# How to get the mass of the phonon cloud from this energy map

Yes, you can get a mass out of it, even though both axes are frequencies. The map is for an electron in a polar crystal (Fröhlich model, inputs close to those of gallium oxide). Feynman's trial system replaces the lattice distortion by one extra mass $M$, tied by a spring to the electron of band mass $m$.

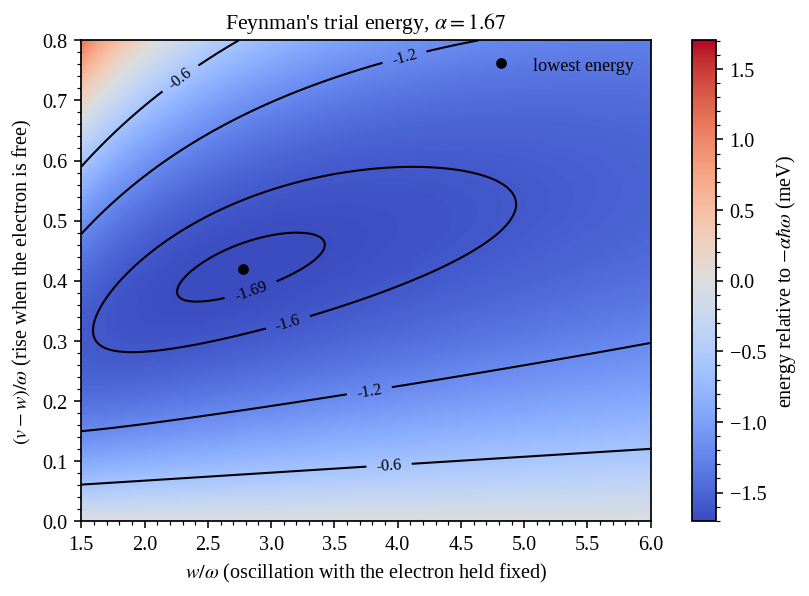

## Two frequencies give one mass

Hold the electron fixed and $M$ oscillates at $w$. Free the electron and the same spring oscillates faster, at $v$, because the reduced mass is smaller. The spring constant cancels in the ratio:

$$\frac{M}{m}=\left(\frac{v}{w}\right)^2-1$$

Read the black dot. The horizontal axis gives $w$; add the vertical reading to get $v$, both in units of the phonon frequency $\omega$. You should find that $M$ is about a third of $m$.

The bottom edge is a good check. There $v=w$, so $M=0$, and the colour stays the same all along it: with no mass attached, $w$ has nothing to act on.

## How far can you trust it?

Repeat the sum at the two tips of the innermost contour:

- **Left tip**, about (2.3, 0.38): $M/m=(2.68/2.3)^2-1\approx0.36$
- **Right tip**, about (3.4, 0.46): $M/m=(3.86/3.4)^2-1\approx0.29$

Both tips lie only 0.015 meV above the minimum, out of a total binding of about 77 meV. So going from the dot to either tip changes the energy by 0.02%, but $M$ by roughly 10%. Near a minimum, the energy hardly notices a moderate error in the parameters, but the mass does.

My decision would be to quote the energy from a rough search, but to locate the minimum carefully before quoting $M$.

One last distinction: $m+M$ is the mass of the trial system, about $1.3\,m$. Feynman's separate formula for the polaron's effective mass gives $1.37\,m$ here, so your estimate is close but not the same quantity.

Run time: the run behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
